Dear colleague,

The standard uncertainty of an atomic coordinate follows from two properties of a Fourier map: the random slope that data errors create at the atom, and the slope that a displacement of the atom creates there. The problems below derive both, combine them into Cruickshank's estimate, and apply it to lithium in a model of $\mathrm{LiNbO_3}$.

**Conventions.** The axes are orthogonal, with edges $a,b,c$ and $V=abc$. Positions $\mathbf r=(x,y,z)$ are lengths, and $\mathbf h\cdot\mathbf r$ means $hx/a+ky/b+lz/c$. The reciprocal vector has $s_x=h/a$ and length $s=1/d$. Structure factors and density are

$$F_{\mathbf h}=\sum_i f_iT_i\,e^{2\pi i\mathbf h\cdot\mathbf r_i},\qquad \rho(\mathbf r)=\frac1V\sum_{\mathbf h}F_{\mathbf h}\,e^{-2\pi i\mathbf h\cdot\mathbf r}.$$

The form factor $f_i$ and displacement factor $T_i$ are real and depend on $s$ alone, so $F_{-\mathbf h}=F_{\mathbf h}^*$. The sum $\sum$ runs over the complete sphere $s\le s_{\max}=1/d_{\min}$ without the origin. The sum $\sum'$ takes one member of each Friedel pair and has $n$ terms. The space group is $P1$ (acentric) or $P\bar1$ (centric), and atom $j$ lies at a general position.

## Problem 1. The curvature of a peak

Find the curvature of atom $j$'s own peak along $x$. Then find how far the peak moves when a small error density with slope $g$ at $\mathbf r_j$ is added. Assume that the other atoms contribute neither slope nor curvature at $\mathbf r_j$.

**Solution.** Friedel mates combine to give

$$\rho_j(\mathbf r)=\frac1V\sum f_jT_j\cos 2\pi\mathbf h\cdot(\mathbf r-\mathbf r_j).$$

Two derivatives at $\mathbf r=\mathbf r_j$ give $\partial^2\rho_j/\partial x^2=-C_j$ with

$$C_j=\frac{4\pi^2}{a^2V}\sum h^2f_jT_j .$$

The mixed derivative contains $\sum hk\,f_jT_j$. Reversing the sign of $h$ alone leaves $s$ unchanged on orthogonal axes, so this sum vanishes, and so does the one with $hl$. The three directions therefore decouple.

Let $C_j>0$. To first order the slope of the disturbed map at a distance $\delta$ from $\mathbf r_j$ along $x$ is $-C_j\delta+g$. It vanishes at

$$\delta=\frac{g}{C_j}.$$

A steep-sided peak resists a given error slope in proportion to its curvature.

## Problem 2. The slope made by data errors

Each unique amplitude $|F_{\mathbf h}|$ carries an independent error of mean zero and variance $\sigma_{\mathbf h}^2$, shared by its Friedel mate. The map uses the model phases $\alpha_{\mathbf h}$. Find the standard deviation of the slope at $\mathbf r_j$.

**Solution.** Errors $\delta_{\mathbf h}$ add the density $V^{-1}\sum\delta_{\mathbf h}\cos(2\pi\mathbf h\cdot\mathbf r-\alpha_{\mathbf h})$. With $\varphi=2\pi\mathbf h\cdot\mathbf r_j$ its slope at the atom is

$$g=-\frac{2\pi}{aV}\sum h\,\delta_{\mathbf h}\sin(\varphi-\alpha)
=-\frac{4\pi}{aV}{\sum}'h\,\delta_{\mathbf h}\sin(\varphi-\alpha).$$

The second form holds because $h$, $\varphi$ and $\alpha$ all change sign between mates, which leaves $h\sin(\varphi-\alpha)$ unchanged. Independent errors add in variance:

$$\sigma^2(\text{slope})=\frac{16\pi^2}{a^2V^2}{\sum}'h^2\sigma_{\mathbf h}^2\sin^2(\varphi-\alpha).$$

We now need the mean of $\sin^2(\varphi-\alpha)$. In the centric case $\alpha$ is $0$ or $\pi$, and a uniform distribution of $\varphi$ gives $\tfrac12$.

In the acentric case write $F=e^{i\gamma}(G+w\,e^{i\theta})$. Here $w=f_jT_j$ belongs to atom $j$, $G>0$ is the amplitude of all other atoms, $\gamma$ is their phase, and $\theta=\varphi-\gamma$. Then

$$\sin^2(\varphi-\alpha)=\frac{G^2\sin^2\theta}{G^2+w^2+2Gw\cos\theta}.$$

For uniform $\theta$ and $G>w$ the mean is

$$G^2\,\frac{(G^2+w^2)-(G^2-w^2)}{4G^2w^2}=\frac12 .$$

So a dominant heavy atom elsewhere in the cell does not spoil the factor one half for a light atom. Take the phases to be uniform at each $s$ and independent of $h$ and $G$, and replace $\sin^2$ in the sum by its mean. Since $\sum=2\sum'$ for even summands,

$$\sigma(\text{slope})=\frac{2\pi}{aV}\Big(\sum h^2\sigma_{\mathbf h}^2\Big)^{1/2}.$$

This form holds for both symmetries.

## Problem 3. Why the acentric error doubles

The true coordinate of atom $j$ exceeds its model value by a small $\varepsilon$. All other parameters are correct and held fixed. Find the slope at the model position in the difference map with coefficients $|F_o|-|F_c|$ and model phases, and hence $\sigma(x_j)$.

**Solution.** Start with the acentric case. To first order the structure factor changes by $2\pi i s_x\varepsilon f_jT_je^{i\varphi}$. Its component along $e^{i\alpha}$ is the amplitude change

$$\Delta|F|=-2\pi s_x\varepsilon f_jT_j\sin(\varphi-\alpha).$$

Insert this for $\delta_{\mathbf h}$ in the slope formula of Problem 2:

$$\frac{\partial D}{\partial x}=\frac{4\pi^2\varepsilon}{a^2V}\sum h^2f_jT_j\sin^2(\varphi-\alpha)=\tfrac12C_j\varepsilon .$$

The map returns half of the slope, because the component of the change perpendicular to $F_c$ is lost with the unmeasured phase.

In the centric case the inversion mate moves by $-\varepsilon$. The two atoms together contribute $2f_jT_j\cos\varphi$ to $F$, so the real structure factor changes by $-4\pi s_x\varepsilon f_jT_j\sin\varphi$. This is twice the acentric expression. The sign of $F_c$ enters both the amplitude change and the map coefficient and cancels, which leaves $\partial D/\partial x=C_j\varepsilon$.

With data errors, refinement stops where the response and the error slope $g$ cancel. Therefore

$$\boxed{\;\sigma(x_j)=m\,\frac{\sigma(\text{slope})}{C_j}=\frac{m\,a\,\big(\sum h^2\sigma_{\mathbf h}^2\big)^{1/2}}{2\pi\sum h^2f_jT_j}\;}$$

with $m=1$ for centric and $m=2$ for acentric structures. The factor $m$ multiplies the coordinate error; the curvature $C_j$ keeps its definition.

If atoms share one fall-off, $f_iT_i=Z_i\,q(s)$ with $q(0)=1$, then at fixed data errors the denominator is proportional to $Z_j$, and

$$\sigma(x_j)\propto\frac1{Z_j}.$$

## Problem 4. From sums to $R$ and $d_{\min}$

Keep $f_iT_i=Z_iq(s)$. Let the error at each $s$ be a fixed fraction $\kappa$ of the root-mean-square amplitude $S(s)$ there. Define the residual of a fit with $p$ parameters by

$$R^2=\frac1n{\sum}'\frac{(|F_o|-|F_c|)^2}{S^2}.$$

Express $\sigma(x_j)$ through $R$, $n-p$ and $d_{\min}$.

**Solution.** For uniform relative phases the cross terms in $|F|^2$ average to zero, so

$$S^2=q^2\sum_iZ_i^2=q^2Z_j^2N_j,\qquad N_j=\frac{\sum_iZ_i^2}{Z_j^2},$$

where $i$ runs over all atoms of the cell. $N_j$ is the number of atoms of kind $j$ that would scatter as strongly as the whole cell. It equals the number of atoms when all $Z_i$ are equal.

For a linearised least-squares fit with weights $1/S^2$, the weighted sum of squared residuals has the expectation $\kappa^2(n-p)$. Equating it to the observed $nR^2$ gives the estimate $\kappa^2=nR^2/(n-p)$.

Next replace the sums by integrals over the sphere, which holds $2n$ points of uniform density. With $u=s/s_{\max}$ and the angular mean $s_x^2\to s^2/3$,

$$\sum s_x^2\,w(s)=2n\,s_{\max}^2\int_0^1u^4w\,du .$$

Write $I_1=\int_0^1u^4q\,du$ and $I_2=\int_0^1u^4q^2\,du$. The boxed formula becomes

$$\sigma(x_j)=\frac{m\,\kappa\sqrt{N_j}\,\sqrt{2nI_2}}{2\pi\cdot2n\,s_{\max}I_1}.$$

Substituting $\kappa$ yields

$$\boxed{\;\sigma(x_j)=\frac{m}{2\pi}\sqrt{\frac52}\;K\,\Big(\frac{N_j}{n-p}\Big)^{1/2}R\,d_{\min},\qquad K=\frac{\sqrt{I_2/5}}{I_1}\;}$$

The Cauchy–Schwarz inequality, $I_1^2\le\tfrac15I_2$, gives $K\ge1$, with equality for constant $q$. Without $K$, the numerical prefactor is 0.503 for acentric and 0.252 for centric structures. This is the content of the short form $\sigma(x)\sim[N/(n-p)]^{1/2}R\,d_{\min}$, in which $N$ has to be read as $N_j$.

## Problem 5. A check by least squares

Under the same premises, compute $\sigma(x_j)$ for an acentric structure from weighted least squares, with the other parameters held fixed.

**Solution.** With weights $1/\sigma_{\mathbf h}^2$ the inverse variance is

$$\frac1{\sigma^2(x_j)}={\sum}'\frac1{\sigma_{\mathbf h}^2}\Big(\frac{\partial|F|}{\partial x_j}\Big)^2 .$$

Problem 3 supplies $\partial|F|/\partial x_j=-2\pi s_xZ_jq\sin(\varphi-\alpha)$, and Problem 4 supplies $\sigma_{\mathbf h}^2=\kappa^2Z_j^2N_jq^2$. The fall-off $q$ cancels. The mean of $s_x^2$ over the sphere is $s_{\max}^2/5$ and that of $\sin^2$ is $\tfrac12$, so

$$\frac1{\sigma^2(x_j)}=\frac{2\pi^2n}{5\kappa^2N_jd_{\min}^2},\qquad
\sigma(x_j)=\frac1\pi\sqrt{\frac52}\Big(\frac{N_j}{n-p}\Big)^{1/2}R\,d_{\min}.$$

This is the map result with $m=2$ and $K=1$. The map reaches it too if you divide every difference coefficient by $q$: the errors and the response then both belong to point atoms. The factor $K$ is thus the price of leaving the map coefficients unweighted.

## Problem 6. Lithium in a model of $\mathrm{LiNbO_3}$

Take a model crystal of composition $\mathrm{LiNbO_3}$ in $P1$. It has one formula unit in a cubic-shaped cell of assumed edge 3.8 Å. All atoms share the assumed fall-off $q=e^{-Bs^2/4}$ with $B=$ 2 Å$^2$, which covers both form factor and atomic motion. The residual is assumed to be $R=$ 2 percent at every resolution limit considered. Estimate $\sigma(x_{\mathrm{Li}})$ for X-ray data to $d_{\min}=$ 0.5, 0.6 and 0.8 Å, using an unweighted map.

**Solution.** First check the condition $G>w$. The atomic numbers are 3 for Li, 41 for Nb and 8 for O. Even if all three oxygen atoms scatter in opposition to niobium, the rest of the cell has the amplitude 17$\,q$, against 3$\,q$ for lithium. The condition holds for every reflection, so $m=2$ applies, given uniform phases $\theta$.

The effective number of atoms is

$$N_{\mathrm{Li}}=\frac{Z_{\mathrm{Li}}^2+Z_{\mathrm{Nb}}^2+3Z_{\mathrm O}^2}{Z_{\mathrm{Li}}^2},$$

which equals 209.

Placing niobium at the origin fixes the floating origin of $P1$. There remain twelve coordinates, five isotropic displacement parameters and one scale factor, so $p=$ 18. Half the lattice points in the sphere give

$$n=\frac{2\pi V}{3d_{\min}^3}.$$

At $d_{\min}=$ 0.5 Å this is 919; a direct count of the lattice points gives 919.

For the fall-off, $q=e^{-\beta u^2}$ with $\beta=B/(4d_{\min}^2)$, and the two integrals in $K$ follow by quadrature. The boxed formula of Problem 4 then gives:

| $d_{\min}$ (Å) | $n$ | $K$ | $\sigma(x_{\mathrm{Li}})$ (Å) |
|---|---|---|---|
| 0.5 | 919 | 1.12 | 0.0027 |
| 0.6 | 532 | 1.05 | 0.0041 |
| 0.8 | 224 | 1.02 | 0.0082 |

These are uncertainties of the model, with correlations between lithium and the other parameters set to zero. Better resolution helps twice: it shortens $d_{\min}$ and it raises $n$. The growth of $K$ takes back a smaller part in this table.

## Problem 7. Can your data show a lithium displacement?

Suppose lithium is displaced by an assumed 0.01 Å along $x$ from a reference position known without error. You require three standard uncertainties. Which of the three data sets suffices? What would the answer be if $N$ were taken as the number of atoms, and how does oxygen compare?

**Solution.** The ratio of displacement to uncertainty is 3.7 at 0.5 Å, 2.5 at 0.6 Å and 1.2 at 0.8 Å. The first data set meets the requirement and the other two fail it.

Because $\sigma$ is proportional to $R$, the residual that just meets the requirement is

$$R_{\text{need}}=\frac{\text{displacement}}{3}\,\frac{R}{\sigma(x_{\mathrm{Li}})}.$$

It equals 2.5 percent at 0.5 Å and 0.81 percent at 0.8 Å.

Inserting the five atoms of the cell for $N$ would divide each uncertainty by $\sqrt{N_{\mathrm{Li}}/5}$, which is 6.47. All three data sets would then seem to suffice. The error lies in treating lithium as an average scatterer, while the residual $R$ is measured against amplitudes that niobium dominates.

For an oxygen atom the rest of the cell has at least the amplitude 22$\,q$, which exceeds 8$\,q$, so the same formula applies. The ratio of uncertainties is

$$\frac{\sigma(x_{\mathrm O})}{\sigma(x_{\mathrm{Li}})}=\frac{Z_{\mathrm{Li}}}{Z_{\mathrm O}},$$

and at 0.5 Å an oxygen coordinate has $\sigma=$ 0.0010 Å. In this model lithium therefore sets the resolution and the residual that your experiment has to reach.

The plot below shows the coordinate uncertainties against $d_{\min}$ for an unweighted map, with the cell edge fixed at 3.8 Å, $B=$ 2 Å$^2$ and $R=$ 2 percent. The lithium curve crosses the required one third of the displacement between 0.5 and 0.6 Å, while the oxygen curve is still below that line at 0.8 Å. The lowest curve, lithium with the number of atoms inserted for $N$, stays below the line throughout and would wrongly pass every data set.

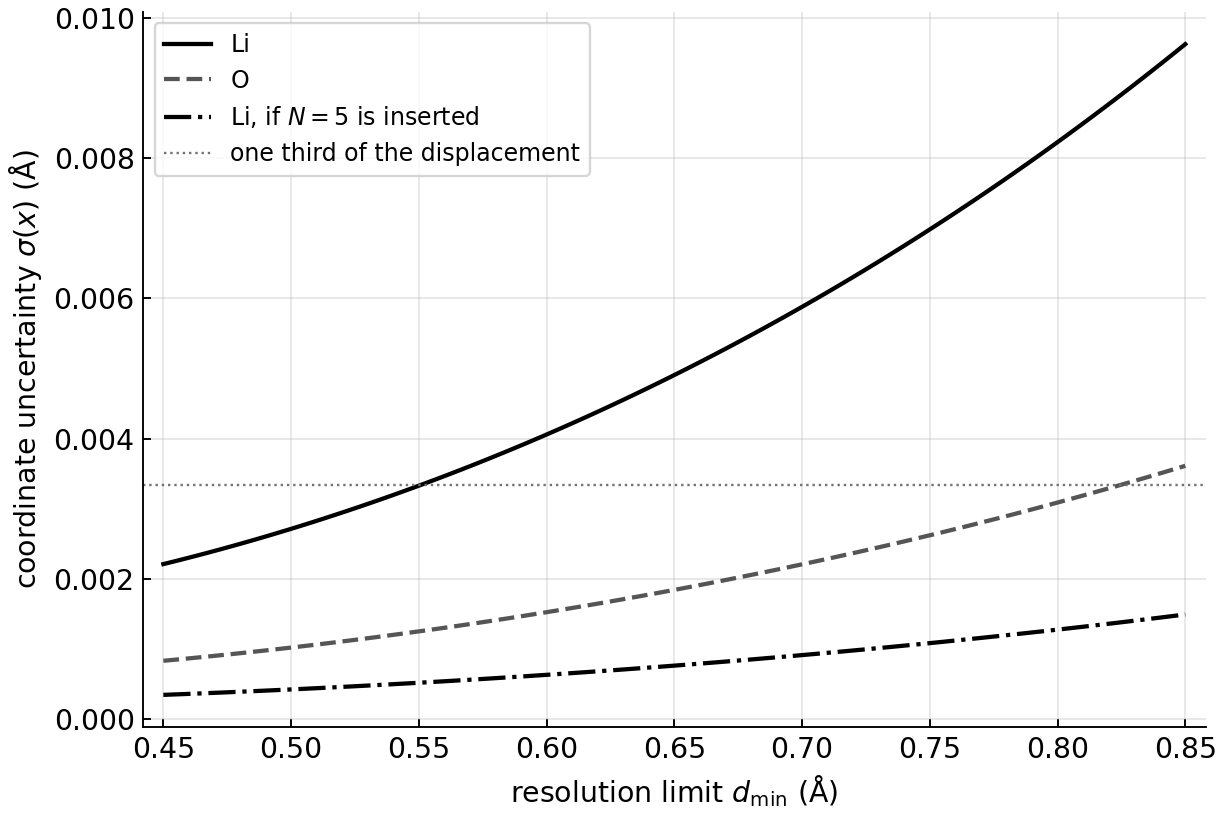

